## Model and conventions

I model indium-doped silicon oxidised at 1100 °C. The oxide thickness is $x=\sqrt{Bt}$, its growth rate is $v=dx/dt$, and the silicon consumed has thickness $\alpha x$. The silicon is semi-infinite with initially uniform concentration $C_b$. Diffusivities are constant: $D$ in silicon, $D_o$ in oxide. The dopant concentration is zero at the gas surface.

At the interface the silicon side has $C_s$ and the oxide side $C_s/m$. Depth $z$ is measured from the original silicon surface, and $y$ from the gas surface, fixed to the rigid oxide.

All parameters are assumed: $m=$ 10, $\alpha=$ 0.44, $B=$ 10⁻¹³ cm²/s, $D=$ 10⁻¹³ cm²/s and $D_o=$ 10⁻¹² cm²/s. The numerical results therefore belong to this model.

## Wrong attempt

**This attempt is wrong.** I argue that $m>1/\alpha=$ 2.27 guarantees pile-up, because the new oxide takes up less dopant than the consumed silicon releases. I write

$$\alpha vC_s+D\,\partial_zC\big|_{z=\alpha x}=\frac{vC_s}{m}.\qquad\text{(W)}$$

The silicon profile is

$$C=C_b+(C_s-C_b)\frac{\operatorname{erfc}\!\left(z/2\sqrt{Dt}\right)}{\operatorname{erfc}g},\qquad g=\alpha\sqrt{\frac{B}{4D}}.$$

Inserting it in (W) gives

$$\frac{C_s}{C_b}=S(m)=\frac{1}{1+\sqrt\pi\,g\left(\frac{1}{\alpha m}-1\right)e^{g^2}\operatorname{erfc}g}.$$

My wrong answer is $C_s/C_b=$ 1.31: pile-up.

## Symptom

I count the dopant. Since $C_s$ is constant in time, (W) says that the silicon has lost $C_sx/m$ per area. The oxide profile that meets both boundary values is

$$C_o=\frac{C_s}{m}\,\frac{\operatorname{erf}\!\left(y/2\sqrt{D_ot}\right)}{\operatorname{erf}h},\qquad h=\sqrt{\frac{B}{4D_o}}.$$

Integrating its flux $D_o\,\partial_yC_o$ at $y=0$ over time, I find that the gas has received

$$\frac{C_sx}{m}\,\frac{1}{\sqrt\pi\,h\operatorname{erf}h}.$$

Here that is 20.2 times what the silicon supposedly lost. Dopant is not conserved.

## Faulty line

The fault is the right-hand side of (W). It counts the dopant that fills newly formed oxide, but omits the flux from the interface into the older oxide.

## Mended derivation

The complete balance is

$$\alpha vC_s+D\,\partial_zC\big|_{z=\alpha x}=\frac{vC_s}{m}+D_o\,\partial_yC_o\big|_{y=x}.$$

With $v=\tfrac12\sqrt{B/t}$, the oxide profile gives

$$D_o\,\partial_yC_o\big|_{y=x}=\frac{C_s}{m}\sqrt{\frac{D_o}{\pi t}}\,\frac{e^{-h^2}}{\operatorname{erf}h}=\frac{vC_s}{m}\,\frac{e^{-h^2}}{\sqrt\pi\,h\operatorname{erf}h}.$$

The right-hand side is therefore $vC_s/m_{\rm eff}$, where

$$\boxed{m_{\rm eff}=\frac{m}{1+\dfrac{e^{-h^2}}{\sqrt\pi\,h\operatorname{erf}h}}}$$

The silicon profile keeps its form, so $C_s/C_b=S(m_{\rm eff})$. The concentration ratio across the interface remains $m$; $m_{\rm eff}$ replaces it in the silicon solution.

The balance also reads $D\,\partial_zC=vC_s(1/m_{\rm eff}-\alpha)$ at the interface. Pile-up thus requires $m_{\rm eff}>1/\alpha$, or

$$m>\frac1\alpha\left[1+\frac{e^{-h^2}}{\sqrt\pi\,h\operatorname{erf}h}\right].$$

## Size of the error

For the assumed parameters, $h=$ 0.158 and $m_{\rm eff}=$ 0.484. Pile-up would need $m>$ 47.0, which the assumed $m$ does not reach.

Replacing $m$ by $m_{\rm eff}$ in the silicon solution changes $C_s/C_b$ as plotted here against $m$, for fixed $\alpha=$ 0.44, $B=$ 10⁻¹³ cm²/s, $D=$ 10⁻¹³ cm²/s and $D_o=$ 10⁻¹² cm²/s. The mended curve lies below the wrong one throughout and crosses $C_s=C_b$ only at $m=$ 47.0, instead of 2.27. The assumed $m$ lies between the two crossings, where (W) gives pile-up and the complete balance gives depletion.

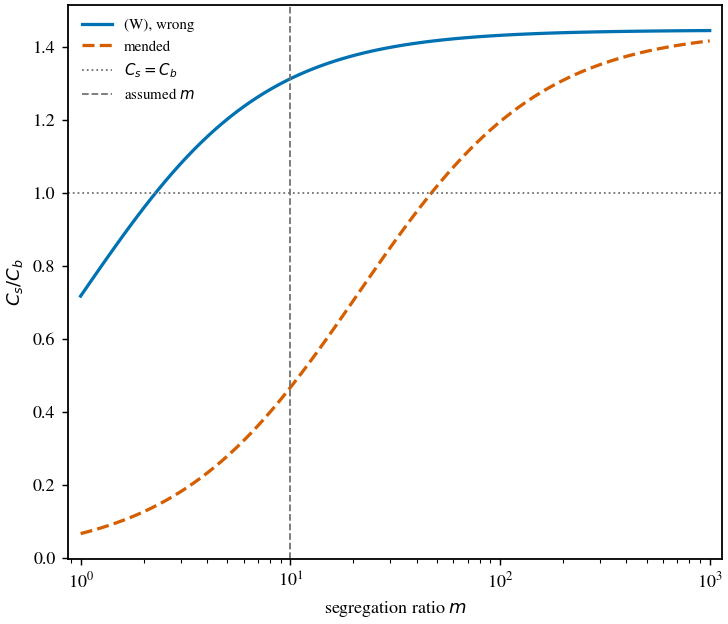

| Balance | $C_s/C_b$ | Result |
|---|---:|---|
| (W), wrong | 1.31 | pile-up |
| Mended | 0.467 | depletion |

The wrong attempt overstates the silicon-side concentration by a factor of 2.82 and turns a depletion of 53.3 % into an excess of 31.4 %.